\section*{What the skin does}

A nitride film is polished in a water-based silica slurry. Water converts the top of the nitride to oxide, and the abrasive removes the oxide. Two rates therefore act on one thin layer, the \emph{skin}: conversion thickens it from below, and polishing thins it from above. This guide derives the skin thickness at which the two rates balance, the speed at which the nitride then recedes, and the upper limit of that speed. At each \textbf{Predict} mark, cover the lines that follow and write down your own answer first.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The film is flat and uniform, and everything varies along its normal alone. The volume change on conversion is taken up along the normal.
\item The skin has the composition SiO$_2$ and contains $n_O$ silicon atoms per volume. The nitride contains $n_N$ silicon atoms per volume and no oxygen. Conversion loses no silicon, and all the oxygen of the skin comes from water.
\item The slurry holds the concentration of mobile water at the outer face of the skin at the constant value $C_0$. Water crosses the skin by Fick's law with constant diffusivity $D$. Storage of mobile water in the skin, and its transport by the motion of the skin, are left out of the balance.
\item At the inner face, water is consumed at the rate $kC_i$ per area, where $C_i$ is its concentration there and $k$ is a constant. The nitrogen and hydrogen released do not alter $D$, $k$ or $C_0$.
\item While a skin is present, polishing removes a thickness $R$ of it per time. When no skin is left, oxide is removed as it forms, at a rate of at most $R$. Unconverted nitride is not removed.
\end{enumerate}

The skin thickness is $h\ge 0$. The thickness of nitride consumed since $t=0$ is $x$, and the recession speed is $v=dx/dt$, positive when nitride is lost. The quantities $R$, $D$, $k$, $C_0$, $n_O$ and $n_N$ are positive.

\section*{Step 1: How much oxide does the nitride give?}

\textbf{Predict.} A nitride layer of thickness $dx$ is converted. How thick is the oxide it leaves?

Count silicon. Per area, the nitride layer holds $n_N\,dx$ silicon atoms. The oxide must hold the same number, so its thickness is $(n_N/n_O)\,dx$. Define
\begin{equation}
b=\frac{n_N}{n_O},
\label{eq:b}
\end{equation}
the volume of oxide formed per volume of nitride consumed. If $g$ denotes the thickness of oxide formed per time, then
\begin{equation}
g=b\,\frac{dx}{dt}=b\,v .
\label{eq:gv}
\end{equation}
The factor $b$ converts a nitride speed into an oxide speed by multiplication, and an oxide speed into a nitride speed by division.

\section*{Step 2: How fast does the skin grow?}

Since storage is left out, the water flux $F$ is the same at every depth in the skin. Fick's law with constant $D$ then makes the concentration profile a straight line from $C_0$ at the outer face to $C_i$ at the inner face. The flux that arrives equals the flux that reacts:
\begin{equation}
F=\frac{D\,(C_0-C_i)}{h}=k\,C_i .
\label{eq:flux}
\end{equation}
Multiply the second equality by $h/D$ and collect the terms in $C_i$:
\begin{equation}
C_0=C_i\left(1+\frac{kh}{D}\right),
\qquad
F=\frac{k\,C_0}{1+kh/D}.
\label{eq:F}
\end{equation}

\textbf{Predict.} How many water molecules does one silicon atom of the skin require?

Each silicon atom in SiO$_2$ is accompanied by two oxygen atoms. Water supplies one oxygen atom per molecule and is the sole source, so the answer is two. This count holds whatever the nitrogen and hydrogen content of the film, because it rests on the oxygen in the product. A volume of skin thus takes $2n_O$ water molecules per volume, and the growth rate is
\begin{equation}
g(h)=\frac{F}{2n_O}=\frac{kC_0}{2n_O\,(1+kh/D)} .
\label{eq:gmicro}
\end{equation}
Multiply numerator and denominator by $2D/k$, then divide both by $2n_O$. The result has the linear-parabolic form
\begin{equation}
g(h)=\frac{B}{A+2h},
\qquad
A=\frac{2D}{k},
\qquad
B=\frac{D\,C_0}{n_O}.
\label{eq:g}
\end{equation}
Here $A$ is a length and $B$ is a length squared per time. The growth rate falls as $h$ rises, because the water has farther to diffuse. Its largest value belongs to the bare surface:
\begin{equation}
g(0)=\frac{B}{A}=\frac{kC_0}{2n_O}.
\label{eq:g0}
\end{equation}
The diffusivity has cancelled: with no skin to cross, the reaction sets the rate.

\section*{Step 3: Let growth and removal compete}

While a skin is present, its thickness changes by growth minus removal:
\begin{equation}
\frac{dh}{dt}=\frac{B}{A+2h}-R .
\label{eq:ode}
\end{equation}

\textbf{Predict.} Suppose the skin has settled to a constant thickness. What is that thickness, and for which $R$ can it exist?

Set the left side to zero. Then $A+2h=B/R$, and the steady thickness is
\begin{equation}
h_s=\frac12\left(\frac{B}{R}-A\right).
\label{eq:hs}
\end{equation}
A skin of positive thickness requires $B/R>A$, that is,
\begin{equation}
R<R_c,\qquad R_c=\frac{B}{A}.
\label{eq:Rc}
\end{equation}
The critical removal rate $R_c$ is the growth rate of the bare surface. Polishing slower than this leaves a skin whose thickness throttles growth down to $R$.

\subsection*{Does the skin reach this thickness?}

A balance point matters if the skin moves toward it. Put the right side of \eqref{eq:ode} over a common denominator and use $B-RA=2Rh_s$, which is \eqref{eq:hs} rearranged:
\begin{equation}
\frac{dh}{dt}=\frac{B-RA-2Rh}{A+2h}=\frac{2R\,(h_s-h)}{A+2h}.
\label{eq:ode2}
\end{equation}
For $R<R_c$ the denominator is positive, so $dh/dt$ has the sign of $h_s-h$. A skin that is too thin grows, and one that is too thick shrinks. Every starting thickness leads to $h_s$.

\textbf{Predict.} Near $h_s$, does faster polishing shorten or lengthen the settling time?

Write $h=h_s+\delta$ with small $\delta$. To first order in $\delta$, the denominator of \eqref{eq:ode2} may be replaced by its value $A+2h_s=B/R$, which gives
\begin{equation}
\frac{d\delta}{dt}=-\frac{\delta}{\tau},
\qquad
\tau=\frac{B}{2R^2}.
\label{eq:tau}
\end{equation}
Faster polishing shortens the settling time, as the inverse square of $R$.

The full time course follows by separating variables in \eqref{eq:ode2}. Write the numerator of the separated form as $A+2h=B/R-2(h_s-h)$. Then
\begin{equation}
dt=\frac{A+2h}{2R(h_s-h)}\,dh
=\left[\frac{\tau}{h_s-h}-\frac1R\right]dh .
\label{eq:sep}
\end{equation}
Integration from $h_0$ at $t=0$ to $h$ at time $t$ gives
\begin{equation}
t=\tau\ln\frac{h_s-h_0}{h_s-h}-\frac{h-h_0}{R}.
\label{eq:time}
\end{equation}
As $h$ approaches $h_s$ the logarithm grows without bound, so the approach is asymptotic. From a bare surface, $h_0=0$, the skin reaches nine tenths of its steady thickness at
\begin{equation}
t_{9/10}=\tau\ln 10-\frac{9}{10}\,\frac{h_s}{R}.
\label{eq:t9}
\end{equation}

\section*{Step 4: Convert to nitride recession}

\textbf{Predict.} In the steady state the abrasive cuts oxide at the rate $R$. Does the nitride recede at $R$, at $bR$ or at $R/b$?

In the steady state $g=R$. Equation \eqref{eq:gv} then gives
\begin{equation}
v=\frac{R}{b}\qquad (R<R_c).
\label{eq:vlow}
\end{equation}
Neither $A$ nor $B$ appears. The skin adjusts its thickness until growth matches removal, so the water kinetics affect $h_s$ but not $v$.

How fast does the outer surface descend? Let $L$ be the remaining nitride thickness, so that the outer surface stands at the height $L+h$. Since $dL/dt=-g/b$ and $dh/dt=g-R$,
\begin{equation}
\frac{d(L+h)}{dt}=-\frac{g}{b}+g-R .
\label{eq:outer}
\end{equation}
With $g=R$ the last two terms cancel, and the outer surface descends at $R/b$, in step with the nitride. The abrasive removes a thickness $R$ per time; the change of volume on conversion accounts for the difference between $R$ and $R/b$.

During the settling period the two faces do not move in step. Combine \eqref{eq:gv} with $g=dh/dt+R$ and integrate from $t=0$:
\begin{equation}
x(t)=\frac{R\,t+h(t)-h_0}{b}.
\label{eq:x}
\end{equation}
For a bare start the nitride consumed exceeds $Rt/b$ by $h(t)/b$. This excess is the nitride whose silicon now sits in the skin. It tends to $h_s/b$.

\section*{Step 5: Push the removal rate past the limit}

\textbf{Predict.} Let $R>R_c$. Does the nitride recession keep rising with $R$?

For any $h>0$ the growth rate is below $R_c$, so \eqref{eq:ode} gives
\begin{equation}
\frac{dh}{dt}<R_c-R<0 .
\label{eq:neg}
\end{equation}
An initial skin $h_0>0$ therefore vanishes within a time shorter than $h_0/(R-R_c)$. The clearing time follows from \eqref{eq:time}, whose integration also holds for negative $h_s$. Set $h=0$ and insert $-2h_s=A-B/R$:
\begin{equation}
t_c=\frac{h_0}{R}+\frac{B}{2R^2}\,
\ln\!\left(1+\frac{2h_0}{A-B/R}\right)
\qquad (R>R_c).
\label{eq:tc}
\end{equation}

After $t_c$ the thickness stays at zero: it cannot become negative, and by \eqref{eq:neg} any skin would shrink. Oxide now forms at $g(0)=B/A$ and is removed at that same rate. The abrasive could remove $R$, but it finds no more than $B/A$ to remove. Division by $b$ gives the nitride speed
\begin{equation}
v_{\max}=\frac{B}{A\,b}\qquad (R>R_c).
\label{eq:cap}
\end{equation}

At $R=R_c$ the steady thickness is zero. Equation \eqref{eq:ode2} makes an initial skin shrink toward zero, and $v$ tends to $R_c/b$, which is again $v_{\max}$. The two branches meet, and the long-time result for every positive $R$ is
\begin{equation}
h=\max\!\left[0,\ \frac12\left(\frac BR-A\right)\right],
\qquad
v=\frac1b\,\min\!\left(R,\ \frac BA\right).
\label{eq:final}
\end{equation}

\subsection*{What sets the limit?}

\textbf{Predict.} Which of $D$, $k$, $C_0$, $n_O$ and $n_N$ survive in $v_{\max}$?

Insert \eqref{eq:b} and \eqref{eq:g0} into \eqref{eq:cap}:
\begin{equation}
v_{\max}=\frac{kC_0}{2n_O}\,\frac{n_O}{n_N}=\frac{k\,C_0}{2\,n_N}.
\label{eq:capmicro}
\end{equation}
The diffusivity and the silicon density of the oxide have both dropped out. What remains is a count of molecules: the bare surface takes up $kC_0$ water molecules per area and time, and each silicon atom of the nitride uses two. At given $k$ and $C_0$, the hydrogen content of the film can change the limit only through $n_N$.

\subsection*{Selectivity to an oxide film}

Add one premise: a separate oxide film, polished under the same conditions, recedes at the rate $R$ of the skin. The oxide-to-nitride selectivity is $S=R/v$.

\textbf{Predict.} Sketch $S$ against $R$ before reading on.

From \eqref{eq:final},
\begin{equation}
S=b\quad (R\le R_c),
\qquad
S=\frac{b\,R}{R_c}\quad (R>R_c).
\label{eq:S}
\end{equation}
The curve is flat up to $R_c$. Beyond it, the curve rises in proportion to $R$, because the oxide film continues to respond to the removal rate while the nitride does not.

\section*{Numerical illustration: hydrogen-rich PECVD nitride in silica slurry}

Take a model film that stands for hydrogen-rich PECVD nitride. Its parameters are assumed: $n_N=32$ silicon atoms per nm$^3$ in the nitride, $n_O=22$ per nm$^3$ in the skin, $A=1.5$ nm and $B=3$ nm$^2$/s. All the results below belong to this model.

The film starts bare and is polished in two stages. In the first, the silica abrasive removes skin at $R=0.8$ nm/s until the skin has settled. In the second, $R$ is raised to 3 nm/s.

\textbf{Predict.} Which stage lies beyond the limit?

The volume ratio is $b=n_N/n_O=1.45$, and the critical removal rate is $R_c=B/A=2$ nm/s. The first stage lies below $R_c$ and the second above it.

\emph{First stage.} Equation \eqref{eq:hs} gives a steady skin of 1.12 nm. The settling time constant is $\tau=2.34$ s, and by \eqref{eq:t9} the skin reaches nine tenths of its steady thickness after 4.13 s. The nitride then recedes at $R/b=0.550$ nm/s. The settled skin holds the silicon of $h_s/b=0.773$ nm of nitride.

\emph{Second stage.} The settled skin is the initial skin $h_0$ of this stage. Equation \eqref{eq:tc} gives a clearing time of 0.659 s, below the bound $h_0/(R-R_c)=1.12$ s. From then on the nitride recedes at $v_{\max}=1.38$ nm/s. This speed corresponds to a water uptake of $2n_Nv_{\max}=88$ molecules per nm$^2$ and second.

\begin{center}
\begin{tabular}{lcc}
\hline
Long-time value & First stage & Second stage\\
\hline
Skin removal capacity $R$ (nm/s) & 0.8 & 3\\
Skin thickness (nm) & 1.12 & 0\\
Nitride recession $v$ (nm/s) & 0.550 & 1.38\\
Selectivity $S$ & 1.45 & 2.18\\
\hline
\end{tabular}
\end{center}

Between the stages the removal capacity rises by a factor of 3.75, but the nitride recession rises by a factor of 2.50. The second factor equals $R_c$ divided by the first-stage $R$: the nitride follows the polishing up to $R_c$ and stays at the hydrolysis limit beyond it.

The removal capacity $R$ is varied in the plot of the long-time recession speeds of the nitride and of a separate oxide film, with $A=1.5$ nm, $B=3$ nm$^2$/s, $n_N=32$ nm$^{-3}$ and $n_O=22$ nm$^{-3}$ held fixed. The nitride speed rises in proportion to $R$ up to $R_c=2$ nm/s and is flat beyond it, while the oxide speed keeps rising. The two marked stages lie on either side of this kink.

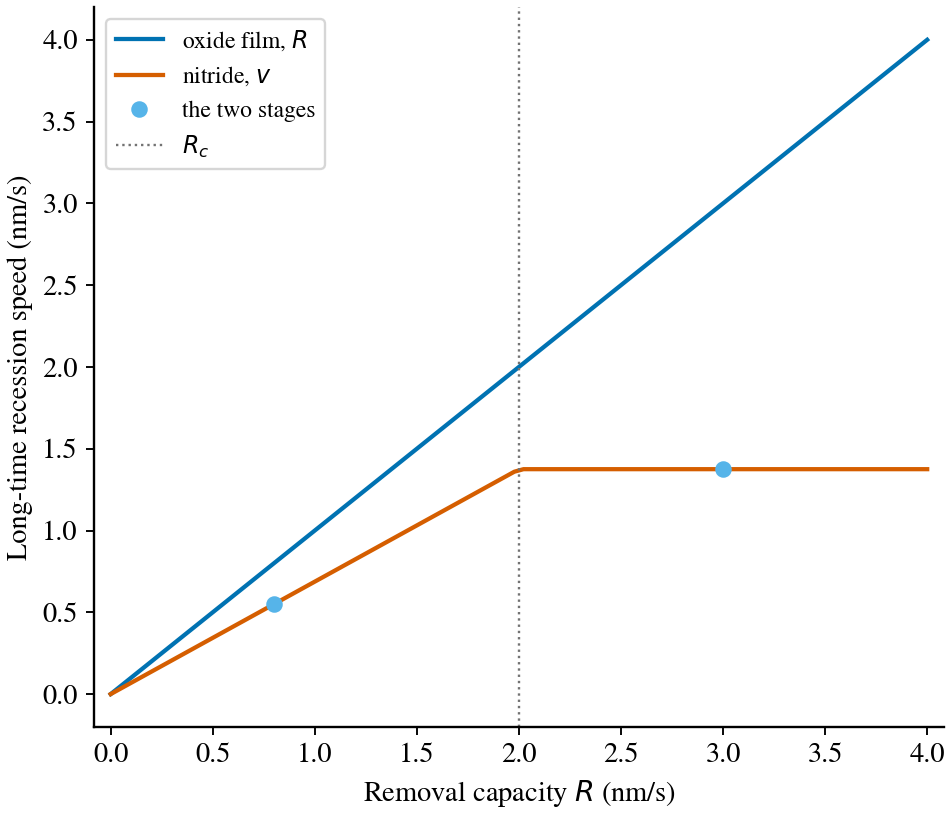

